# Spin-orbit and Zeeman energies of two holes

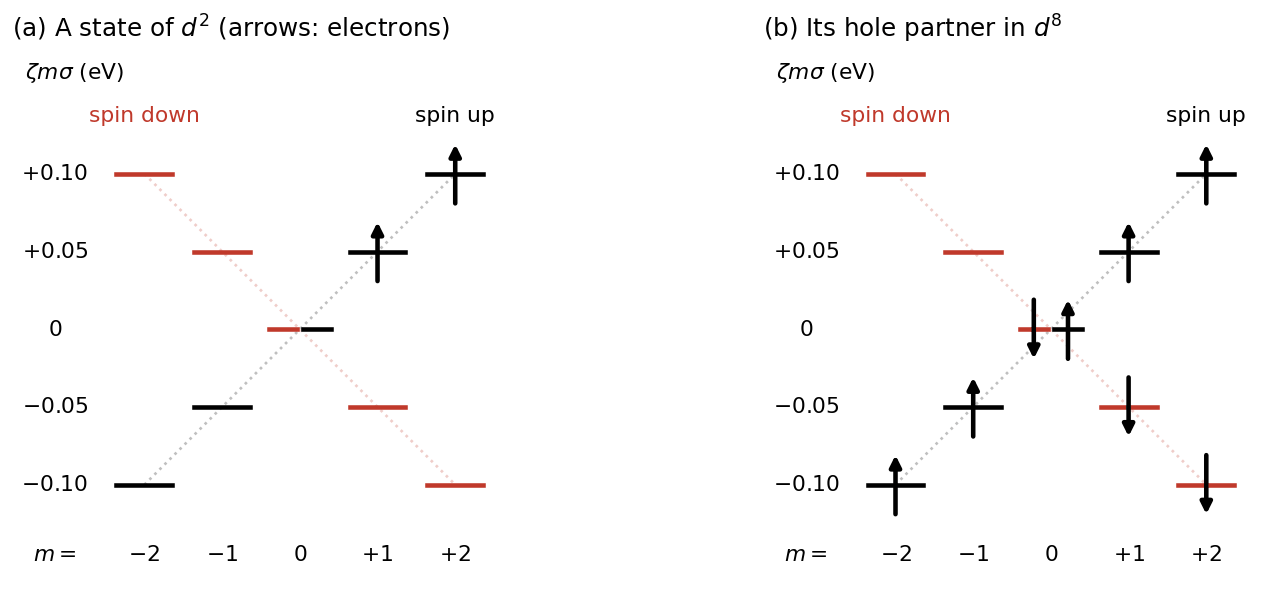

**Problem.** Turning electrons into holes is often expected to reverse every one-body energy. Test this for the two determinants shown, first for spin-orbit coupling, then for a magnetic field $B$ along $z$. The model uses $\zeta=0.10$ eV for both configurations; in real ions $\zeta$ differs. Take $g_s=2$.

**Spin-orbit coupling.** The expectation value is the sum of the heights of the occupied levels. In (a) the two arrows give $+0.15$ eV. In (b) the five spin-up heights cancel, and the spin-down arrows leave $-0.15$ eV. This energy does reverse.

**Magnetic field.** Now read the columns instead of the heights. In (a), $M_L=3$ and $M_S=1$. In (b) the spin-up electrons again cancel in $M_L$, and the spin-down electrons contribute $0+1+2=3$. The spins give $M_S=\tfrac52-\tfrac32=1$. Both states therefore have the Zeeman energy

$$\mu_B B\,(M_L+2M_S)=5\,\mu_B B .$$

The expectation fails here.

**Reason.** Locate the two empty levels in (b). They stand at the same heights as the filled levels in (a), but with $m$ and $\sigma$ both reversed. Removing an electron changes the sign of its contribution. For $m$ and $\sigma$ separately, this undoes the reversal; the product $m\sigma$ was never reversed, so its sign change remains.